# Reading $|B_{44}|$ from the $\Gamma_7$ anticrossing

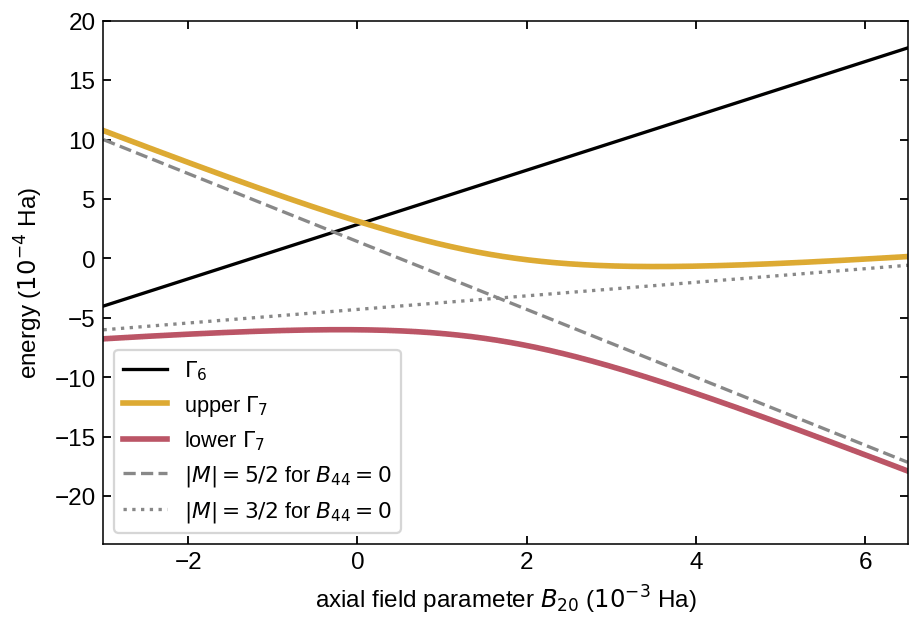

Your $|B_{44}|\approx1.5\times10^{-3}$ Ha comes from subtracting the red curve's maximum from the yellow curve's minimum. Those two points lie at different $B_{20}$, so their height difference is not a level splitting. The turning points are displaced because the mean energy of the two $\Gamma_7$ doublets falls as $B_{20}$ grows.

Go instead to where the dashed and dotted lines cross. There the unmixed $|M|=5/2$ and $|M|=3/2$ levels are degenerate, and the vertical yellow–red distance $\delta$ is due to mixing alone. For this model Ce³⁺ ion (tetragonal field, pure $J=5/2$), the fourfold term $B_{44}(C_{44}+C_{4,-4})$, with $C_{4,\pm4}$ the normalized rank-4 harmonics, couples them by $V=\sqrt{14}\,B_{44}/21$. Since $\delta=2|V|$,

$$|B_{44}|=\frac{21}{2\sqrt{14}}\,\delta\approx2.8\,\delta .$$

Measured at that crossing, $\delta$ gives $|B_{44}|\approx2\times10^{-3}$ Ha. As a check, yellow and red should lie equally far above and below the grey crossing.

The sign stays open: the energies contain only $V^2$. Reversing $B_{44}$ leaves every curve in place but turns the $4f$ charge cloud of each $\Gamma_7$ doublet by 45° about the $c$ axis.